\section*{How much bulk silicon is lost by the time the SiCl$_2$ desorption rate peaks?}

\textbf{Question.} I have a chlorinated silicon surface and heat it with a linear temperature ramp. The product, SiCl$_2$, desorbs by first-order kinetics with activation energy $E_{\rm des}$. Unmodified silicon atoms can also leave, with a higher activation energy $E_{\rm O}$ and the same prefactor. If I stop the ramp at the temperature $T_p$ where the product desorption rate is largest, how many monolayers of bulk silicon have I lost? And does the ramp rate matter in any way other than by setting $T_p$?

\bigskip
\textbf{Answer.} The loss, in monolayers, is
\begin{equation}
L_p \simeq \frac{E_{\rm des}}{E_{\rm O}}\,
\exp\left[-\frac{E_{\rm O}-E_{\rm des}}{kT_p}\right],
\qquad E_{\rm O}\gg kT_p ,
\label{result}
\end{equation}
where $k$ is the Boltzmann constant, provided the ramp starts far enough below $T_p$ that $\delta$ in (\ref{delta}) is much less than 1. The ramp rate enters through $T_p$ alone. The idea of the derivation is that the peak condition fixes the ratio of prefactor to ramp rate, and the bulk loss contains that same ratio.

\subsection*{Premises}

\begin{enumerate}
\item The temperature is $T(t)=T_0+\beta t$ with constant $\beta>0$, and it is uniform over the surface.
\item The product coverage $\theta$ starts at $\theta_0>0$. No product forms or readsorbs during the ramp, so
\begin{equation}
\frac{d\theta}{dt}=-\nu\,e^{-E_{\rm des}/kT}\,\theta ,
\label{product}
\end{equation}
with constant $\nu$ and $E_{\rm des}$.
\item Each surface site loses bulk atoms at the rate $\nu e^{-E_{\rm O}/kT}$, and each lost atom exposes another with the same rate. With $L$ the number of bulk atoms lost per surface site, that is, the loss in monolayers,
\begin{equation}
\frac{dL}{dt}=\nu\,e^{-E_{\rm O}/kT},\qquad L(0)=0 .
\label{bulk}
\end{equation}
\item The energies obey $E_{\rm O}>E_{\rm des}>0$, and the ramp starts below the peak, $T_0<T_p$.
\end{enumerate}

Premise 3 lets bulk atoms leave even where product still covers them. If the product blocked its sites, the right side of (\ref{bulk}) would carry a factor between 0 and 1, so the $L$ computed here would be an upper bound.

\subsection*{Step 1: the peak condition}

The product desorption rate is $r=\nu e^{-E_{\rm des}/kT}\theta$. Since $dT=\beta\,dt$, equation (\ref{product}) gives $d\ln\theta/dT=-(\nu/\beta)e^{-E_{\rm des}/kT}$. Hence
\begin{equation}
\frac{d\ln r}{dT}=\frac{E_{\rm des}}{kT^2}-\frac{\nu}{\beta}\,e^{-E_{\rm des}/kT}.
\label{slope}
\end{equation}
As $T$ runs from zero to infinity, the first term falls from infinity to zero, while the subtracted term rises from zero to $\nu/\beta$. The difference therefore decreases steadily and changes sign once, from positive to negative. That point is the one maximum of $r$, and there
\begin{equation}
\frac{\nu}{\beta}=\frac{E_{\rm des}}{kT_p^2}\,e^{E_{\rm des}/kT_p}.
\label{peak}
\end{equation}
The initial coverage has dropped out.

\subsection*{Step 2: eliminate the ramp rate}

Changing the variable in (\ref{bulk}) from time to temperature and integrating up to the peak gives
\begin{equation}
L(T_p)=\frac{\nu}{\beta}\int_{T_0}^{T_p}e^{-E_{\rm O}/kT}\,dT .
\label{loss}
\end{equation}
Now insert (\ref{peak}):
\begin{equation}
L(T_p)=\frac{E_{\rm des}}{kT_p^2}\,e^{E_{\rm des}/kT_p}
\int_{T_0}^{T_p}e^{-E_{\rm O}/kT}\,dT .
\label{eliminated}
\end{equation}
No approximation has been made yet, and $\beta$ and $\nu$ are both gone. For given energies and starting temperature, the loss is a function of $T_p$. This settles the second part of your question.

\subsection*{Step 3: evaluate the integral, with bounds}

Let $I(T)$ be the integral of $e^{-E_{\rm O}/kT'}$ over $T'$ from 0 to $T$. Because
\begin{equation}
e^{-E_{\rm O}/kT}=\frac{kT^2}{E_{\rm O}}\,\frac{d}{dT}\,e^{-E_{\rm O}/kT},
\end{equation}
integration by parts gives
\begin{equation}
I(T_p)=A-\frac{2k}{E_{\rm O}}\int_0^{T_p}T\,e^{-E_{\rm O}/kT}\,dT,
\qquad
A=\frac{kT_p^2}{E_{\rm O}}\,e^{-E_{\rm O}/kT_p}.
\label{parts}
\end{equation}
The boundary term at zero temperature vanishes. The remaining integral is positive, so $I(T_p)<A$. It is also smaller than $T_p I(T_p)$, because $T<T_p$ inside the range. Together these two facts give
\begin{equation}
\frac{1}{1+2kT_p/E_{\rm O}}<\frac{I(T_p)}{A}<1 .
\label{bounds}
\end{equation}

The integral in (\ref{eliminated}) is $I(T_p)-I(T_0)$. The upper bound in (\ref{bounds}) holds at any temperature, so applying it at $T_0$ shows that $I(T_0)/A$ is less than
\begin{equation}
\delta=\left(\frac{T_0}{T_p}\right)^2
\exp\left[-\frac{E_{\rm O}}{kT_p}\left(\frac{T_p}{T_0}-1\right)\right].
\label{delta}
\end{equation}
At a fixed ratio $T_0/T_p<1$, both $\delta$ and $2kT_p/E_{\rm O}$ tend to zero as $E_{\rm O}/kT_p$ grows. The integral may then be replaced by $A$.

\subsection*{Step 4: assemble}

Putting $A$ into (\ref{eliminated}),
\begin{equation}
L_p=\frac{E_{\rm des}}{kT_p^2}\,e^{E_{\rm des}/kT_p}\;
\frac{kT_p^2}{E_{\rm O}}\,e^{-E_{\rm O}/kT_p}
=\frac{E_{\rm des}}{E_{\rm O}}\,e^{-(E_{\rm O}-E_{\rm des})/kT_p},
\end{equation}
which is (\ref{result}). The loss given by (\ref{eliminated}) satisfies
\begin{equation}
\frac{1}{1+2kT_p/E_{\rm O}}-\delta<\frac{L(T_p)}{L_p}<1 .
\label{error}
\end{equation}
The approximation thus rests on $E_{\rm O}\gg kT_p$ and $\delta\ll1$; no separate condition on $E_{\rm des}/kT_p$ was needed. If the bulk prefactor were $\nu_{\rm O}$ instead of $\nu$, equation (\ref{bulk}) shows that $L_p$ would be multiplied by $\nu_{\rm O}/\nu$.

\subsection*{Does a faster ramp reduce the loss?}

Up to the peak, it does the opposite. Solving (\ref{peak}) for $\beta$ and differentiating gives
\begin{equation}
\frac{d\ln\beta}{dT_p}=\frac{2}{T_p}+\frac{E_{\rm des}}{kT_p^2}>0,
\qquad
\frac{d\ln L_p}{dT_p}=\frac{E_{\rm O}-E_{\rm des}}{kT_p^2}>0 ,
\end{equation}
and the quotient is
\begin{equation}
\frac{d\ln L_p}{d\ln\beta}=\frac{E_{\rm O}-E_{\rm des}}{E_{\rm des}+2kT_p}>0 .
\label{ramp}
\end{equation}
A faster ramp moves the peak to a higher temperature, and the higher bulk rate there outweighs the shorter time.

Stopping at the peak does not finish the product removal. Integrating (\ref{product}) and using the upper bound of Step 3 with $E_{\rm des}$ in place of $E_{\rm O}$, then (\ref{peak}), gives
\begin{equation}
\ln\frac{\theta_0}{\theta(T_p)}
=\frac{\nu}{\beta}\int_{T_0}^{T_p}e^{-E_{\rm des}/kT}\,dT
<\frac{\nu}{\beta}\,\frac{kT_p^2}{E_{\rm des}}\,e^{-E_{\rm des}/kT_p}=1 .
\end{equation}
More than a fraction $1/e$ of the initial product is still on the surface at $T_p$. The loss $L_p$ is therefore the loss up to the peak, and continuing the ramp adds to it.

\subsection*{Numerical illustration: a model of SiCl$_2$ on silicon}

Take assumed activation energies $E_{\rm des}=$ 3.0 eV and $E_{\rm O}=$ 4.6 eV, and an assumed common prefactor of 10¹⁵ s$^{-1}$. The ramp starts at 300 K and rises at 5 K/s.

With $x=E_{\rm des}/kT_p$, the peak condition (\ref{peak}) becomes
\begin{equation}
x+2\ln x=\ln\frac{\nu E_{\rm des}}{k\beta}.
\end{equation}
Its root is $x=$ 36.2, so $T_p=$ 961.5 K. Equation (\ref{result}) then gives
\begin{equation}
L_p=\frac{E_{\rm des}}{E_{\rm O}}\,e^{-(E_{\rm O}-E_{\rm des})/kT_p},
\end{equation}
with the value 2.68 × 10⁻⁹ monolayers, or one bulk atom per 3.74 × 10⁸ surface sites.

Numerical integration of (\ref{loss}) gives 2.59 × 10⁻⁹ monolayers. The ratio of this loss to $L_p$ is 0.9658, between the lower bound 0.9652 from (\ref{error}) and 1. The fraction of product remaining at the peak is 0.387.

Raising the ramp rate to 50 K/s moves the peak to 1023 K and increases $L_p$ to 8.55 × 10⁻⁹ monolayers, in the direction required by (\ref{ramp}). These values belong to the model with its assumed energies and prefactor.

At the same temperature the faster ramp has lost less bulk silicon than the slower one, but at its own peak it has lost more. The curves show the loss $L(T)$, integrated as in (\ref{loss}) up to temperature $T$, for ramps of 5 K/s and 50 K/s, and the vertical lines mark their peak temperatures. Both ramps start at 300 K, with $E_{\rm des}=$ 3.0 eV, $E_{\rm O}=$ 4.6 eV and the common prefactor held fixed at 10¹⁵ s$^{-1}$.

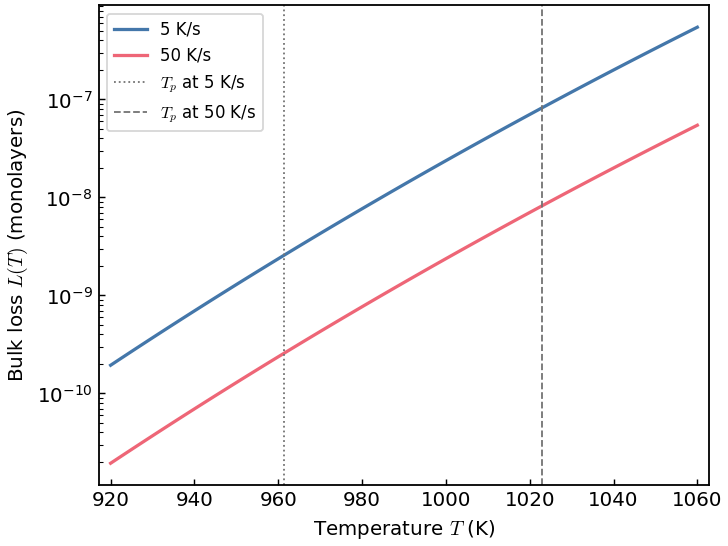

